\section*{Hydrogen from a Si(100) membrane etch}

\subsection*{1. The question and its premises}

A Si(100) membrane is etched in 25 wt\% tetramethylammonium hydroxide (TMAH) at 85 $^\circ$C and a total pressure $P$ of 101.325 kPa. Silicon dissolves and hydrogen is released. The question is this: what volume of gas leaves the apparatus for each unit volume of silicon removed?

The model apparatus is an etch cell full of liquid, followed by a separator. Etchant free of hydrogen enters the cell. The separator sends out two streams: liquid at a volume flow $Q$ and gas at a volume flow $G$. The following premises hold throughout.
\begin{itemize}
\item Silicon dissolves by one net reaction, given below. The tetramethylammonium ion takes no part in it.
\item The etched (100) floors have a constant total area $A$ and recede at the speed $v$. The side walls do not dissolve.
\item Both outgoing streams are at temperature $T$ and pressure $P$ and are in equilibrium with each other. Hydrogen has no other way out.
\item The gas is an ideal mixture of hydrogen and water vapour. Dissolved hydrogen obeys Henry's law, $c=k_{\mathrm H}p_{\mathrm H}$, where $c$ is its concentration and $p_{\mathrm H}$ its partial pressure in the gas.
\item The operation is steady, except in the last practice problem.
\end{itemize}

The numbers belong to a model cell with these assumed parameters:
\begin{itemize}
\item molar volume of silicon, $V_m$: 12 cm$^3$/mol;
\item etch rate, $v$: 8 nm/s;
\item etched area, $A$: 100 cm$^2$;
\item liquid flow, $Q$: 15 cm$^3$/s;
\item partial pressure of water over the etchant, $p_w$: 50 kPa;
\item Henry constant, $k_{\mathrm H}$: 0.005 mol/(m$^3$ kPa).
\end{itemize}
The symbol $R$ denotes the gas constant, and $T$ is the absolute temperature, here (85 + 273.15) K = 358.15 K.

\subsection*{2. From the reaction to the flux}

\textbf{Predict.} Silicon goes from oxidation number 0 to $+4$. How many hydrogen molecules does one silicon atom yield?

Each silicon atom gives up four electrons. Written as a half-reaction,
\begin{equation}
\mathrm{Si}+6\,\mathrm{OH^-}\rightarrow \mathrm{SiO_2(OH)_2^{2-}}+2\,\mathrm{H_2O}+4\,e^- .
\end{equation}
Water takes up the electrons, two for each hydrogen molecule:
\begin{equation}
4\,\mathrm{H_2O}+4\,e^-\rightarrow 2\,\mathrm{H_2}+4\,\mathrm{OH^-}.
\end{equation}
The sum is the net reaction
\begin{equation}
\mathrm{Si}+2\,\mathrm{OH^-}+2\,\mathrm{H_2O}\rightarrow \mathrm{SiO_2(OH)_2^{2-}}+2\,\mathrm{H_2}.
\label{net}
\end{equation}
The answer is two molecules. The half-reactions serve here as electron accounting and imply no sequence of surface steps.

In a time $t$ the floors recede by $vt$, which removes $Avt/V_m$ moles of silicon. Twice that amount of hydrogen is released. Division by $A$ and $t$ gives the molar hydrogen flux, counted positive away from the silicon:
\begin{equation}
J=\frac{2v}{V_m}.
\label{flux}
\end{equation}
In the model cell $J$ is 0.00133 mol/(m$^2$ s). The production rate of the whole cell is
\begin{equation}
\dot n_0=JA=\frac{2vA}{V_m}.
\label{production}
\end{equation}

\textbf{Predict.} What does this flux mean for one atomic site on the (100) surface? Start from the cubic cell of the diamond structure, which holds eight atoms in four (100) layers.

With the Avogadro constant $N_A$, the cell edge is
\begin{equation}
a=\left(\frac{8V_m}{N_A}\right)^{1/3}.
\end{equation}
Each layer has two atoms per area $a^2$, and neighbouring layers are $a/4$ apart. A front moving at speed $v$ therefore removes $4v/a$ layers per unit time. Each removed atom yields two molecules, so the mean release rate per site is
\begin{equation}
\nu=\frac{N_AJ}{2/a^2}=\frac{8v}{a}.
\end{equation}
For the assumed $V_m$ and $v$, this is 118 molecules per site and second.

\subsection*{3. A wrong attempt}

\textbf{This attempt is wrong. Its result must not be used.} Read it with one task in mind: find the line at which it leaves the premises of Section 1.

\begin{quote}
\textit{Wrong attempt, step 1.} The cell produces hydrogen at the rate $\dot n_0=2vA/V_m$.

\textit{Wrong attempt, step 2.} The hydrogen forms bubbles, and the bubbles are at the pressure $P$. By the ideal gas law,
\begin{equation}
P\,G=\dot n_0RT .
\label{faulty}
\end{equation}

\textit{Wrong attempt, step 3.} Silicon is removed at the volume rate $vA$. The gas volume per volume of silicon is therefore
\begin{equation}
D=\frac{G}{vA}=\frac{2RT}{PV_m}.
\label{dry}
\end{equation}

\textit{Wrong conclusion.} The ratio is 4900, and the separator delivers 0.392 cm$^3$/s of gas.
\end{quote}

The expression $2RT/(PV_m)$ does have a correct meaning. It is the volume that all the released hydrogen would fill as a dry gas at $T$ and $P$, per volume of silicon. The attempt goes wrong by taking this dry volume for the volume of gas that leaves the separator.

\subsection*{4. The symptom}

\textbf{Predict.} Take the wrong attempt at its word: the gas is pure hydrogen at the pressure $P$. How much hydrogen then leaves in the liquid stream?

The liquid is in equilibrium with the gas. Henry's law at $p_{\mathrm H}=P$ gives it the concentration $k_{\mathrm H}P$, so it carries away $Qk_{\mathrm H}P$ moles per unit time. The attempt has already sent the full production $\dot n_0$ out with the gas. The sum of the two streams, relative to production, is
\begin{equation}
\frac{\dot n_0+Qk_{\mathrm H}P}{\dot n_0}=1+\frac{Qk_{\mathrm H}P}{\dot n_0}.
\end{equation}
In the model cell this amounts to 157 \% of the hydrogen produced. A steady cell must release 100 \%. The attempt creates hydrogen from nothing.

A second balance fails as well. Gas in equilibrium with the etchant contains water vapour at the partial pressure $p_w$. Together with hydrogen at the partial pressure $P$, the total would be $P+p_w$, or 151 kPa, whereas the separator is at 101.325 kPa.

\subsection*{5. The faulty line}

\textbf{Predict.} Two balances fail. Do they point to two lines or to one?

Both point to the ideal gas law in equation~\eqref{faulty}. That line makes two substitutions at once:
\begin{itemize}
\item it puts the total production $\dot n_0$ in place of the hydrogen that enters the gas, $\dot n_g$;
\item it puts the total pressure $P$ in place of the partial pressure of hydrogen, $p_{\mathrm H}$.
\end{itemize}
For one component of an ideal mixture, the gas law links the amount of that component to its own partial pressure and to the volume of the whole mixture. The correct line is
\begin{equation}
p_{\mathrm H}\,G=\dot n_gRT .
\label{partial}
\end{equation}
Step 1 of the attempt stands, because equation~\eqref{production} counts what is produced and says nothing about where it goes.

\subsection*{6. The mended derivation}

\textbf{Predict.} Before any algebra, decide the sign of each correction. Does water vapour raise or lower the gas volume? Does dissolution raise or lower it?

Vapour takes a share of the pressure, so a given amount of hydrogen spreads over a larger volume. Dissolution takes hydrogen out of the gas, so the volume shrinks. The corrections have opposite signs.

\textit{Pressure.} The partial pressures add up to the total:
\begin{equation}
p_{\mathrm H}=P-p_w .
\label{ph}
\end{equation}
This is 51.3 kPa in the model cell. A gas phase containing hydrogen requires $p_w<P$.

\textit{Hydrogen balance.} What is produced leaves either in the gas or in the liquid:
\begin{equation}
\dot n_0=\dot n_g+Qk_{\mathrm H}(P-p_w).
\label{balance}
\end{equation}

\textit{Gas volume.} Solve equation~\eqref{balance} for $\dot n_g$ and insert it into equation~\eqref{partial}:
\begin{equation}
G=\frac{\left[\dot n_0-Qk_{\mathrm H}(P-p_w)\right]RT}{P-p_w}
=\frac{\dot n_0RT}{P-p_w}-Qk_{\mathrm H}RT .
\end{equation}

\textbf{Predict.} The last term is the volume withheld by dissolution. Why does it contain no pressure?

The dissolved amount is proportional to $p_{\mathrm H}$, while the volume per mole of hydrogen in the gas is proportional to $1/p_{\mathrm H}$. The product is free of $p_{\mathrm H}$.

Division by $vA$, with $\dot n_0$ from equation~\eqref{production}, gives the gas volume per volume of silicon:
\begin{equation}
B=\frac{G}{vA}=\frac{2RT}{V_m(P-p_w)}-\frac{k_{\mathrm H}RT\,Q}{vA}.
\label{result}
\end{equation}
For $p_w=0$ and $k_{\mathrm H}=0$ this reduces to $D$. These are the two conditions that the wrong attempt had imposed without saying so.

\textit{When is there gas at all?} Equation~\eqref{result} requires $\dot n_g\ge 0$. Setting $\dot n_g=0$ in equation~\eqref{balance} gives the critical flow
\begin{equation}
Q^*=\frac{2vA}{V_mk_{\mathrm H}(P-p_w)}.
\label{critical}
\end{equation}
At $Q>Q^*$ the liquid carries all the hydrogen at the concentration $\dot n_0/Q$, which is below saturation, and $G=0$. In the model cell $Q^*$ is 52.0 cm$^3$/s. The assumed flow lies below it, so gas does leave the separator.

With the critical flow, the result takes the compact form
\begin{equation}
B=\frac{2RT}{V_m(P-p_w)}\left(1-\frac{Q}{Q^*}\right),\qquad Q\le Q^* .
\label{compact}
\end{equation}
The fraction $Q/Q^*$ is the share of hydrogen that leaves dissolved, here 28.9 \%.

\subsection*{7. The size of the error}

The first term of equation~\eqref{result} is 9670 and the second is 2790. Their difference is the mended ratio, $B$ = 6880. The separator delivers 0.550 cm$^3$/s of moist gas, where the wrong attempt announced 0.392 cm$^3$/s. The wrong value is too low by 28.8 \% of the mended one.

\textbf{Predict.} Suppose you repair one half of the slip and leave the other. Does the answer improve?

\begin{center}
\begin{tabular}{lll}
Treatment & Ratio & Deviation from $B$ \\
\hline
neither effect (wrong) & 4900 & −28.8 \% \\
water vapour alone (wrong) & 9670 & 40.6 \% \\
dissolved gas alone (wrong) & 2110 & −69.4 \% \\
both effects & 6880 & 0 \\
\end{tabular}
\end{center}

In this model cell each half-repair lands farther from $B$ than the original slip did. The two omissions partly cancel, and removing one of them exposes the other in full.

The quotient of equations~\eqref{dry} and~\eqref{compact} shows the cancellation in general form. For $Q<Q^*$,
\begin{equation}
\frac{D}{B}=\frac{1-p_w/P}{1-Q/Q^*}.
\label{factor}
\end{equation}
The numerator is the hydrogen share of the gas. The denominator is the share of hydrogen that reaches the gas.

\textbf{Predict.} Is there a flow at which the wrong attempt gives the right number?

Numerator and denominator agree when
\begin{equation}
Q=Q^*\,\frac{p_w}{P},
\label{accident}
\end{equation}
which is 25.6 cm$^3$/s in the model cell. Below this flow the dry formula gives too little gas, and between this flow and $Q^*$ it gives too much. A gas meter that agrees with $D$ at one flow therefore does not confirm the reasoning behind $D$. A second reading at another flow below $Q^*$ tells the two apart, because $B$ changes with $Q$ and $D$ does not.

The accidental agreement in equation~\eqref{accident} is the crossing of the two ratios $B$ and $D$, plotted here against the liquid flow $Q$ with all other parameters of the model cell held fixed, among them $v$ = 8 nm/s, $P$ = 101.325 kPa and $p_w$ = 50 kPa. The mended ratio falls linearly from 9670 without liquid flow to zero at $Q^*$ and stays there, while the dry ratio remains at 4900 throughout.

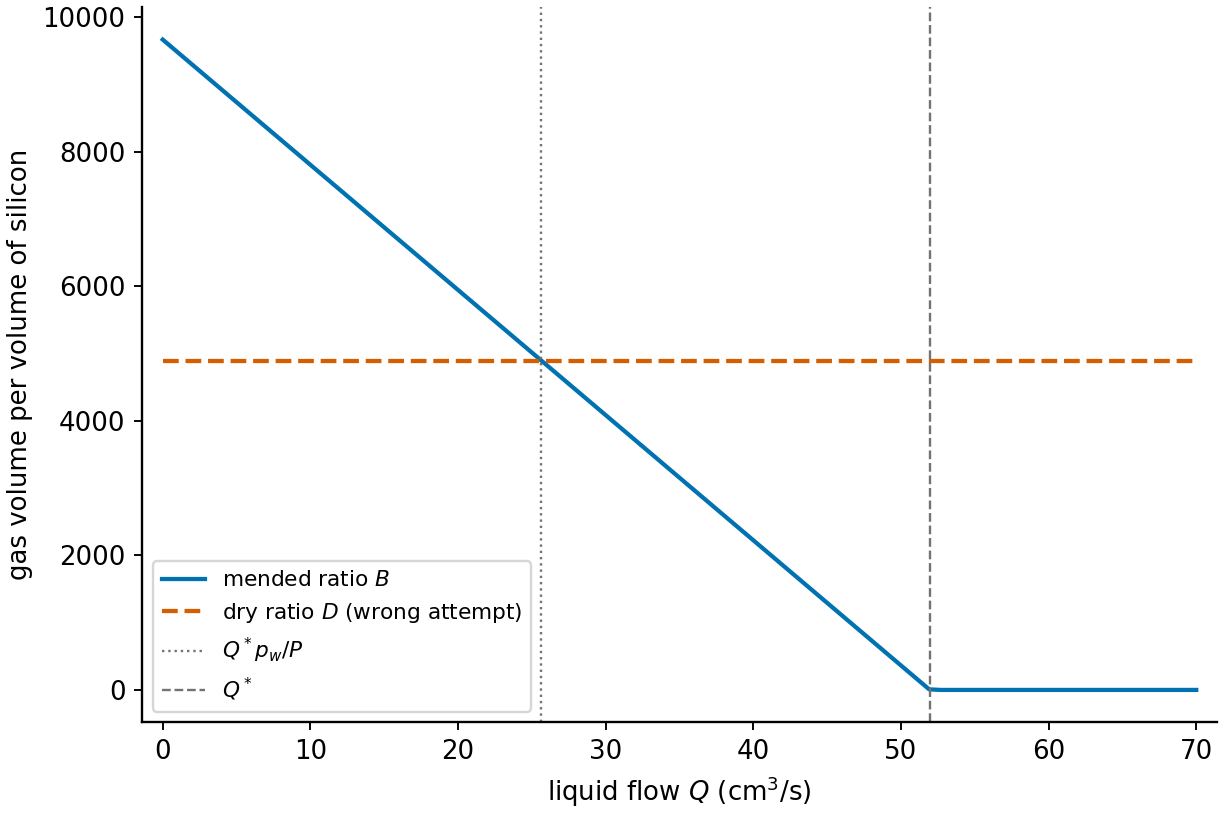

\subsection*{8. Practice}

\textbf{Problem 1.} Suppose that the dissolved product is $\mathrm{SiO(OH)_3^-}$. Predict the change in $J$, then balance the reaction.

\textit{Solution.} Silicon still ends at oxidation number $+4$ and still gives up four electrons, so two hydrogen molecules form per atom. The balanced reaction is
\begin{equation}
\mathrm{Si}+\mathrm{OH^-}+3\,\mathrm{H_2O}\rightarrow \mathrm{SiO(OH)_3^-}+2\,\mathrm{H_2}.
\end{equation}
At equal $v$ and $V_m$ the flux in equation~\eqref{flux} is unchanged. The consumption of hydroxide falls from two ions per silicon atom to one, and that of water rises from two molecules to three.

\textbf{Problem 2.} The etch rate doubles while $A$, $Q$, $T$, $P$, $p_w$ and $k_{\mathrm H}$ stay the same. Predict what happens to $D$ and to $B$.

\textit{Solution.} The dry ratio $D$ contains no etch rate and stays at 4900. In equation~\eqref{result} the first term stays and the second is halved, because the same dissolved amount is now shared by twice the silicon. The mended ratio rises to 8270, and the dry formula is then too low by 40.8 \%.

\textbf{Problem 3.} The cell starts with an assumed liquid volume $V_L$ of 5000 cm$^3$ that contains no hydrogen. The liquid is well mixed, its volume is constant, and a gas phase appears as soon as the equilibrium partial pressures of hydrogen and water add up to $P$. Predict whether gas leaves from the first moment, then find the delay.

\textit{Solution.} Gas appears when the concentration reaches $c_s=k_{\mathrm H}(P-p_w)$. Until then all the hydrogen is dissolved, and its balance is
\begin{equation}
V_L\frac{dc}{dt}=\dot n_0-Qc,\qquad c(0)=0 .
\end{equation}
The solution is
\begin{equation}
c(t)=\frac{\dot n_0}{Q}\left(1-e^{-Qt/V_L}\right).
\end{equation}
Setting $c(t_s)=c_s$ and using $Qc_s/\dot n_0=Q/Q^*$ gives
\begin{equation}
t_s=-\frac{V_L}{Q}\ln\left(1-\frac{Q}{Q^*}\right),\qquad Q<Q^* .
\end{equation}
In the model cell the delay is 114 s. During this time the silicon dissolves at the full rate $v$ and no gas leaves, whereas equation~\eqref{faulty} predicts a steady gas stream from the start.